# Reading a marginal-energy plot

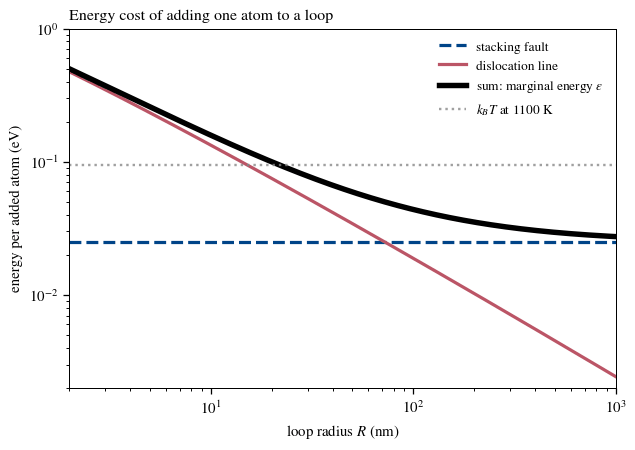

Extra atoms in a crystal can gather into a flat disc one layer thick, a dislocation loop. The plot gives the cost of adding one more atom to a loop of radius $R$, compared with placing that atom on an ordinary bulk site. The curves come from an elastic model of isolated, circular loops, with round parameters that represent no particular material.

## One line at a time

**Blue dashed: a cost per area.** The inserted layer is wrongly stacked, and this fault costs energy in proportion to its area. The number of atoms also grows with area, so each new atom pays the same price. That makes the line flat.

**Salmon: a cost per length.** The loop's edge is a dislocation. Circumference grows as $R$ and atom number as $R^2$, which suggests a cost per added atom falling as $1/R$. Test this on the log-log axes, where $1/R$ is a straight line that drops one decade per decade. Starting from about 0.13 eV at 10 nm, it would reach 0.0013 eV at 1000 nm, below the bottom of the frame. Follow the salmon curve to the right edge: it is still inside. The fall is gentler because a larger loop strains more crystal around each length of its edge, so the energy per length rises logarithmically.

**Black: the sum.** On a logarithmic axis, a sum stays close to its larger term. Black therefore follows salmon on the left and bends towards blue on the right. Find where salmon and blue cross. The two costs are equal there, so black must lie a factor of 2 above them. Beyond that radius, the fault is the larger part of the price of the next atom.

**Grey dotted: a thermal scale.** A loop in equilibrium with free interstitials (extra atoms wandering through the crystal) raises their concentration by a factor $S=e^{\varepsilon/k_BT}$ over that of a loop-free crystal in equilibrium. Where black meets grey, $S=e\approx2.7$. At the left edge, black is about 5.3 times higher than grey, so $S\approx e^{5.3}\approx200$. A modest-looking height ratio has become a huge concentration ratio.

## Using the plot: which loop grows?

Let a 10 nm loop and a 100 nm loop exchange atoms. Black reads about 0.16 eV at the first radius and 0.044 eV at the second, so moving one atom from the small loop to the large one releases about 0.12 eV. The large loop grows at the small one's expense.

Now repeat the subtraction with the salmon curve alone. Within reading accuracy you get the same answer, because the blue contribution cancels. The fault takes the larger share of the cost at large radii, yet the drive for big loops to consume small ones comes entirely from the edge.